# Frequency doubling behind a leaky pupil stop: what twelve readings determine

## The ideal image

**Student:** A stop in the centre of the pupil is supposed to image a grating at half its pitch, with unit contrast, at any focus. How can removing light produce a finer pattern, and under what premises?

**Lecturer:** Take an ArF immersion system with vacuum wavelength $\lambda$ = 193 nm and numerical aperture NA = 1.20, and a grating of pitch $p$ = 200 nm. All lengths refer to the image side. The lines run along $y$, the light travels toward $+z$, and the time factor is $e^{-i\omega t}$. A coherent plane wave illuminates the mask along the axis. The image forms in a uniform, lossless liquid with an assumed index $n$ = 1.44, so the numbers we infer belong to this model. Intensity means $|\mathbf E|^2$ at a point in the liquid, summed over the three components.

Let the grating and the pupil be mirror-symmetric in $x$, so that the order amplitudes obey $a_{-m}=a_m$, and choose the overall phase to make $a_1$ real and positive. Order $m$ has transverse wavenumber $mK$, with $K=2\pi/p$, and enters the pupil if $|m|\lambda/p\le\mathrm{NA}$. Here $\lambda/p$ = 0.965 and $2\lambda/p$ = 1.93, so the orders $0$ and $\pm1$ enter and the higher ones do not. With $k=2\pi n/\lambda$, the first orders travel at angles $\pm\theta$ to the axis. I write

$$s=\sin\theta=\frac{\lambda}{np},\qquad c=\cos\theta,$$

which gives $s$ = 0.670 and $c$ = 0.742. Now block the zeroth order and polarise the light along the lines, the case called TE. The field is

$$E_y=a_1e^{ikcz}\left(e^{iKx}+e^{-iKx}\right)=2a_1e^{ikcz}\cos Kx,$$

and the intensity is

$$I=4a_1^2\cos^2\frac{2\pi x}{p}=2a_1^2\,(1+\cos 2Kx).\tag{1}$$

The field still has period $p$, but its positive and negative lobes have equal intensity, so the image has period $p/2$. Its minima are zero, so the contrast $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$ is unity. Both waves have the same axial wavenumber $kc$, so $z$ drops out of the intensity.

**Student:** But $p/2$ = 100 nm is shorter than $\lambda/\mathrm{NA}$ = 161 nm. Doesn't that violate the pupil's cutoff?

**Lecturer:** The cutoff bounds the spatial frequencies of the field. The intensity contains differences of those frequencies, which reach $2\,\mathrm{NA}/\lambda$. Its shortest allowed period is therefore $\lambda/(2\,\mathrm{NA})$ = 80.4 nm, and ours is longer.

**Student:** You also chose the polarisation that makes the two fields parallel. What happens with the other one?

**Lecturer:** In that case, called TM, the unit field vectors of the orders $\pm1$ are $(c,0,\mp s)$, each perpendicular to its own direction of travel. Their scalar product is $c^2-s^2=\cos2\theta$, so

$$I=2a_1^2\,(1+\cos2\theta\,\cos2Kx).$$

The halved period and the independence of focus survive, but the contrast is $|\cos2\theta|$ = 0.102. Unit contrast in (1) thus rests on TE light as well as on an opaque stop.

## A model with two imperfections

**Student:** Then suppose I trust neither the stop nor the polariser.

**Lecturer:** We give each a parameter. Let the stop transmit the zeroth order with a complex amplitude factor $t$, and define the leak relative to one first order, at $z=0$, by

$$re^{i\varphi}=\frac{t\,a_0}{a_1},\qquad r\ge0.$$

Let a fraction $f$ of the illumination be TM and the rest TE, with the two parts mutually incoherent. Assume that the mask, lens and stop give both parts the same order amplitudes, and that no other light reaches the detector.

The leaked wave has axial wavenumber $k$, so its phase relative to the first orders is

$$\psi=\varphi+\kappa z,\qquad \kappa=k(1-c).$$

This phase repeats over the distance $\Lambda=2\pi/\kappa=\lambda/[n(1-c)]$ = 520 nm. After removing the common factor $a_1e^{ikcz}$, the fields are

$$\text{TE:}\quad E_y=2\cos Kx+re^{i\psi},$$

$$\text{TM:}\quad E_x=2c\cos Kx+re^{i\psi},\qquad E_z=-2is\sin Kx.$$

Add the squared moduli with weights $1-f$ and $f$. Calling $S$ the product of $a_1^2$ and the detector gain, the reading is

$$I=S\left[2+r^2+2g\cos2Kx+4rh\cos\psi\,\cos Kx\right],\tag{2}$$

where

$$g=1-2f\sin^2\theta,\qquad h=1-f(1-c).$$

For $r=f=0$ this has the form of (1). The last term restores the period $p$ and carries the whole dependence on focus. The unknowns are $S$, $r$, $\varphi$ and $f$.

## The readings

**Student:** Why not take one careful image and fit all four?

**Lecturer:** In one plane, (2) has three Fourier coefficients, which cannot fix four unknowns. We therefore use four planes, $z_j=j\Lambda/4$ with $j=0,1,2,3$. In each we read $A_j$ at $x=0$, $B_j$ at $x=p/2$ and $M_j$ at $x=p/4$. For the ideal image these are two neighbouring peaks and the zero between them.

The following values were made for this exercise and are rounded to whole detector units. Take the positions as free of error, and give each reading an independent Gaussian error with standard deviation $\sigma$ = 4 units, rounding included.

| Plane | $z_j$ (nm) | $A_j$ | $B_j$ | $M_j$ |
|---|---|---|---|---|
| $z_0$ | 0 | 1082 | 879 | 29 |
| $z_1$ | 130 | 911 | 1051 | 22 |
| $z_2$ | 260 | 886 | 1083 | 27 |
| $z_3$ | 390 | 1044 | 913 | 25 |

**Student:** The two peaks trade places as the focus changes, and the valley is not dark. But (2) is nonlinear in the unknowns. Don't we need a search in four dimensions?

**Lecturer:** A change of variables makes the fit linear. At our three positions, (2) gives

$$A_j=P+Q\cos(\varphi+j\pi/2),\qquad B_j=P-Q\cos(\varphi+j\pi/2),\qquad M_j=V,$$

with

$$P=S(4+r^2-4f\sin^2\theta),\qquad V=S(r^2+4f\sin^2\theta),\qquad Q=4Srh.\tag{3}$$

Put $X=Q\cos\varphi$ and $Y=Q\sin\varphi$. In the four planes the oscillating term then takes the values $X,-Y,-X,Y$, and every reading is linear in $P,V,X,Y$. Regard the coefficients of each of these four quantities as a vector with twelve entries. The vectors are mutually orthogonal, with squared length eight for $P$ and four for each of the others, so the least-squares estimates are projections:

$$P=\frac{1}{8}\sum_j(A_j+B_j),\qquad V=\frac{1}{4}\sum_jM_j,$$

$$X=\frac{A_0-B_0-A_2+B_2}{4},\qquad Y=\frac{A_3-B_3-A_1+B_1}{4}.$$

The table gives $P$ = 981.1, $V$ = 25.8, $X$ = 100.0 and $Y$ = 67.8. Hence $Q=\sqrt{X^2+Y^2}$ = 120.8 and, since $X$ is positive, $\varphi=\arctan(Y/X)$ = 0.595 rad.

**Student:** Those formulas would return numbers for any table. What tests the model?

**Lecturer:** The eight degrees of freedom left over. The model requires $M_j$ and $A_j+B_j$ to be the same in every plane, and $A_j-B_j$ to reverse its sign over $\Lambda/2$. If it holds, the sum of squared residuals divided by $\sigma^2$ follows a $\chi^2$ distribution with eight degrees of freedom, whose mean is 8 and standard deviation 4. We find $\chi^2$ = 5.8, within one standard deviation of the mean.

## The inversion

**Student:** The leak fills the valley, so I would read $r$ from $V$ and be done.

**Lecturer:** By (3), TM light fills it too, and the data can tell the two apart. The sum $T=P+V=S(4+2r^2)$ does not contain $f$. Define

$$N=4+2r^2,\qquad v=\frac VT,\qquad q=\frac QT.$$

The scale $S$ cancels in both ratios, which leaves

$$vN=r^2+4f\sin^2\theta,\qquad qN=4rh.\tag{4}$$

The data give $v$ = 0.0256 and $q$ = 0.1200. The first equation yields

$$f=\frac{4v-(1-2v)r^2}{4\sin^2\theta}.\tag{5}$$

Your proposal sets $f=0$, which gives the largest leak compatible with $f\ge0$, namely $r_{\max}=2\sqrt{v/(1-2v)}$ = 0.328. The second equation would then require $Q$ = 314, against the 121 we found. A leak big enough to fill the valley would make the peaks differ by more than twice as much as they do.

To satisfy both equations, insert (5) into $h$ and use $s^2=(1-c)(1+c)$:

$$q=\frac{2r}{2+r^2}\left[1-\frac{4v-(1-2v)r^2}{4(1+c)}\right].\tag{6}$$

**Student:** That is a cubic in $r$. How do you know which root is the physical one?

**Lecturer:** The admissible interval is $0\le r\le r_{\max}$. Our $v$ is below $1/4$, which makes $r_{\max}<\sqrt2$. On that interval the factor $2r/(2+r^2)$ increases, because its derivative is $2(2-r^2)/(2+r^2)^2$. The bracket is positive and increases as well. The right side of (6) therefore rises monotonically from zero to 0.312, and since our $q$ lies between these values, there is one admissible root.

Solving (6), then using (5) and $S=T/N$, we obtain $r$ = 0.1224, $f$ = 0.0490 and $S$ = 249.8 units. Of the valley reading, the leak supplies $Sr^2$ = 3.7 units and the TM light supplies $4Sf\sin^2\theta$ = 22.0 units.

## How the errors carry through

**Student:** Then the leak's own intensity is smaller than the error of one reading. How can you claim to have measured it?

**Lecturer:** Its interference with the first orders gives $Q=4Srh$, which is linear in $r$. To see what precision that allows, we propagate the errors to first order, writing $\delta$ for a small change.

The four projections are orthogonal combinations of independent readings of equal variance. Their errors are therefore uncorrelated, with

$$\sigma_P=\frac{\sigma}{\sqrt8},\qquad \sigma_V=\sigma_X=\sigma_Y=\frac\sigma2.$$

Passing to polar form gives

$$\delta Q=\cos\varphi\,\delta X+\sin\varphi\,\delta Y,\qquad Q\,\delta\varphi=\cos\varphi\,\delta Y-\sin\varphi\,\delta X.$$

This is a rotation of two uncorrelated errors of equal variance, so the new errors are uncorrelated too, and

$$\sigma_Q=\frac\sigma2,\qquad \sigma_\varphi=\frac{\sigma}{2Q}.\tag{7}$$

**Student:** But $q$ and $v$ share the denominator $T$. You can't add their errors in quadrature.

**Lecturer:** That is why we carry everything back to $\delta P$, $\delta V$ and $\delta Q$ before squaring. The ratios change by

$$T\,\delta q=\delta Q-q\,(\delta P+\delta V),\qquad T\,\delta v=(1-v)\,\delta V-v\,\delta P.$$

Differentiating the two equations (4), with $\delta N=4r\,\delta r$ and $\delta h=-(1-c)\,\delta f$, gives

$$4\sin^2\theta\,\delta f=N\,\delta v-2r(1-2v)\,\delta r,\tag{8}$$

$$N\,\delta q=4(h-rq)\,\delta r-4r(1-c)\,\delta f.$$

Eliminate $\delta f$ between them. With

$$\beta=\frac{r}{1+c},\qquad G=4(h-rq)+2r\beta(1-2v),$$

the result is $G\,\delta r=N(\delta q+\beta\,\delta v)$. Since $N/T=1/S$, this becomes

$$\delta r=\frac{\delta Q+u_P\,\delta P+u_V\,\delta V}{SG},\tag{9}$$

where $u_P=-(q+\beta v)$ and $u_V=\beta(1-v)-q$. The three errors in (9) are uncorrelated, so their variances add:

$$\sigma_r=\frac{\sigma}{2SG}\sqrt{1+\tfrac{1}{2}u_P^2+u_V^2}.$$

Here $G$ = 3.91, $u_P$ = -0.122 and $u_V$ = -0.052. The term from $\delta Q$ supplies 99.0% of the variance, and the relative error of $r$ is 1.7%.

For $f$, put (9) into (8) and abbreviate $\mu=2r(1-2v)/G$:

$$4Ss^2\,\delta f=-\mu\,\delta Q-(v+\mu u_P)\,\delta P+(1-v-\mu u_V)\,\delta V.\tag{10}$$

It follows that

$$\sigma_f=\frac{\sigma}{8Ss^2}\sqrt{\mu^2+\tfrac{1}{2}(v+\mu u_P)^2+(1-v-\mu u_V)^2}.$$

With $\mu$ = 0.0595, the valley term supplies 99.6% of this variance. Finally, $S=T/N$ gives $N\,\delta S=\delta P+\delta V-4rS\,\delta r$. With $\nu=4r/G$,

$$\sigma_S=\frac{\sigma}{2N}\sqrt{\nu^2+\tfrac{1}{2}(1-\nu u_P)^2+(1-\nu u_V)^2}.$$

The inferred parameters of the model are these:

| Parameter | Estimate | Standard error |
|---|---|---|
| Leak amplitude $r$ | 0.1224 | 0.0021 |
| Leak phase $\varphi$ (rad) | 0.595 | 0.017 |
| TM fraction $f$ | 0.0490 | 0.0044 |
| Scale $S$ (detector units) | 249.8 | 0.6 |

To sharpen $r$ you should repeat the peak readings, and to sharpen $f$ the valley readings.

## What the readings leave open

**Student:** Your errors are all random. What if the detector has the wrong gain, or an offset?

**Lecturer:** A wrong gain multiplies $P$, $V$ and $Q$ alike and cancels in $q$ and $v$, so it changes $S$ and leaves the other three parameters alone. An offset $b$, or a uniform background of stray light, adds to both $P$ and $V$ and leaves $Q$ unchanged. Setting $\delta P=\delta V=b$ and $\delta Q=0$ in (10) gives a bias

$$\delta f=\frac{1-2v-\mu(u_P+u_V)}{4Ss^2}\,b.$$

An offset of 2.0 units already shifts $f$ by one standard error.

**Student:** Surely the residuals would reveal it?

**Lecturer:** They would not, because $P$ and $V$ absorb the offset and every residual stays the same. In fact pure TE light with a background fits the table equally well. Put $f=0$ in (3) and add $b$ to $P$ and $V$. The solution, marked with primes, is

$$S'=\frac{P-V}{4},\qquad r'=\frac{Q}{P-V},\qquad b=V-S'r'^2.$$

It gives $r'$ = 0.1264 and $b$ = 21.9 units. The leak amplitude moves by 3.3%, while the TM fraction goes to zero. Our value of $f$ therefore rests on the premise that there is no background, and these twelve readings cannot check that premise.

**Student:** Can I at least call $\varphi$ the phase shift of the stop, and get its transmission from $r$?

**Lecturer:** Each needs a further premise. Moving the origin of $z$ by $\Delta z$ changes $\varphi$ by $\kappa\,\Delta z$, so a phase in the stop is indistinguishable from an offset of the focus scale. Likewise $r$ fixes the product $|ta_0|/a_1$, and separating $|t|$ requires a model of the mask. Assume a thin mask with opaque lines and clear openings of width $p/2$, and a lens that passes the amplitudes unchanged outside the stop. Then

$$a_0=\frac{1}{2},\qquad a_1=\frac{1}{p}\int_{-p/4}^{p/4}\cos Kx\,dx=\frac1\pi,$$

so $|t|=2r/\pi$. The intensity transmission $|t|^2$ has the relative error $2\sigma_r/r$, and for this mask it is (0.61 ± 0.02)%.

## What the fit predicts

**Student:** The stop then removes 99.4% of the zeroth-order intensity. Isn't the image independent of focus for practical purposes?

**Lecturer:** Let us set a criterion and compute it. The curvature of (2) at $x=0$ and $x=p/2$ is $-4SK^2(2g\pm rh\cos\psi)$. Our fit has $rh<2g$, so both points are maxima at every focus. Their imbalance is

$$\frac{A-B}{A+B}=\frac QP\cos(\varphi+\kappa z),$$

and its amplitude is 12.3%. It vanishes at

$$z_b=\frac{\pi/2-\varphi}{\kappa},$$

with standard error $\sigma_\varphi/\kappa$. That puts $z_b$ at (80.7 ± 1.4) nm, and further such planes follow at intervals of $\Lambda/2$. In these planes the last term of (2) is zero, so the image has period $p/2$ in spite of the leak.

The imbalance $(A-B)/(A+B)$ is plotted against the focus position, as a curve for the fitted $Q/P$ = 12.3% and $\varphi$ = 0.595 rad and as points for the readings in our four planes. The two peaks are equal at the marked plane $z_b$ and again at $z_b+\Lambda/2$ = 341 nm. Between these planes the peak at $x=p/2$ is the brighter one, and over the rest of the period $\Lambda$ the peak at $x=0$ is.

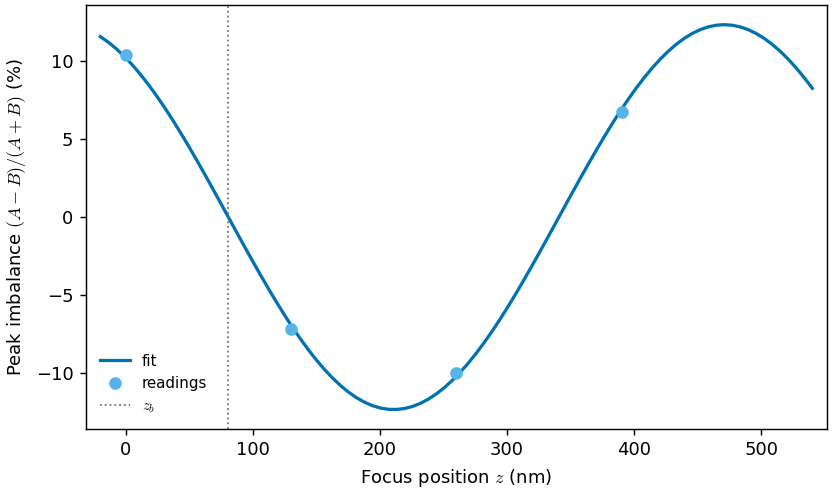

Suppose we require the magnitude of the imbalance to stay below $\eta$ = 5%. Near $z_b$ this means $|\sin\kappa(z-z_b)|<w$, where $w=\eta P/Q$ = 0.406. Because $w<1$, the allowed focus range has the finite width

$$W=\frac2\kappa\arcsin w.$$

Using $\delta w/w=\delta P/P-\delta Q/Q$, its standard error is

$$\sigma_W=\frac{2w\,\sigma}{\kappa\sqrt{1-w^2}}\sqrt{\frac1{8P^2}+\frac1{4Q^2}}.$$

We get $W$ = (69.2 ± 1.2) nm. To meet the criterion at every focus, the stop would have to bring $Q/P$ below $\eta$.

**Student:** And if I made the stop opaque, would I recover (1)?

**Lecturer:** With $r=0$, equation (2) has period $p/2$ and no dependence on focus. Its contrast is $g=1-2f\sin^2\theta$, with standard error $2\sigma_f\sin^2\theta$, which our fit puts at 0.956 ± 0.004.

**Student:** That prediction uses $f$, which you just admitted could be a background.

**Lecturer:** Then compute it the other way too. With pure TE light, an opaque stop and the background $b$, the reading is $2S'(1+\cos2Kx)+b$. Its contrast is $2S'/(2S'+b)$ = 0.956, which differs from the first prediction by less than the standard error. On either interpretation, an opaque stop restores the halved period at every focus. Unit contrast requires, in addition, removing the light that remains in the valley, whether it is TM light or background.